# A zero-point difference made visible by NMR

Two carbons, C1 and C2, trade sites whenever a molecule switches between its two tautomers. With identical neighbours the tautomers are equally populated, and fast exchange merges the two carbon signals into one line. Now replace the hydrogen next to C1 by deuterium.

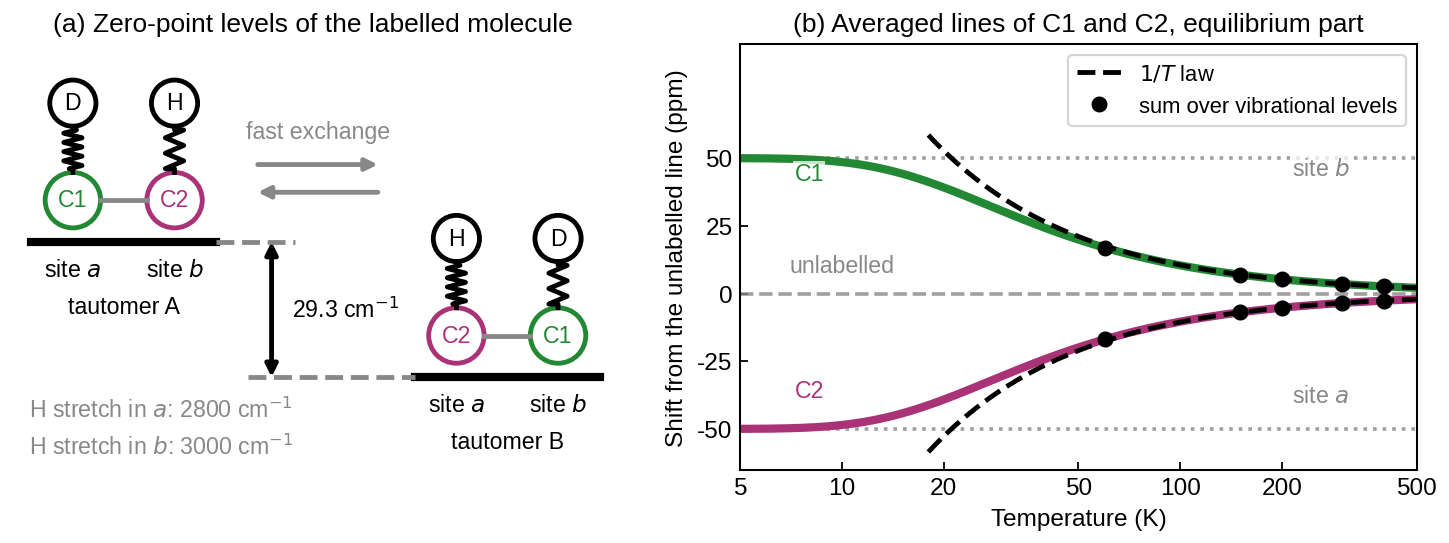

**The levels.** The label leaves the potential surface unchanged, so the step in panel (a) is purely zero-point energy. Deuterium lowers the zero-point energy of either bond, but saves more in the stiffer one. Follow D from the upper level to the lower: the favoured tautomer, B, has it in site $b$.

**The lines.** Each carbon's line lies at the population average of its two sites, the dotted lines in panel (b). C1 travels with D, so its green curve rises towards site $b$ on cooling. C2 must take the site that C1 leaves, and its curve is the mirror image.

**The link.** Find the temperature at which the green curve is halfway between the unlabelled line and site $b$. There the populations satisfy $p_B-p_A=\tfrac12$, so $p_B/p_A=3$. If only zero-point energy matters, this ratio equals $e^{\varepsilon/k_BT}$, where $\varepsilon$ is the step in panel (a). Hence

$$\varepsilon=k_BT\ln 3\approx(0.76\ \mathrm{cm^{-1}\,K^{-1}})\,T .$$

Insert your temperature and compare the result with the double arrow.

**The limits.** On the warm side the curves join the dashed $1/T$ law, because a small population difference is proportional to $\varepsilon/k_BT$. On the cold side the dashed lines cross the dotted ones. No average can do that, so the true curves level off.

The black points test the link: they include excited vibrational levels, yet fall on the curves. These bonds are stiff enough for zero-point energy to decide the populations throughout the range of the points.

The molecule is a model with round parameters. Exchange is taken as fast at every temperature, and the label's small direct effect on C1's shift is left out.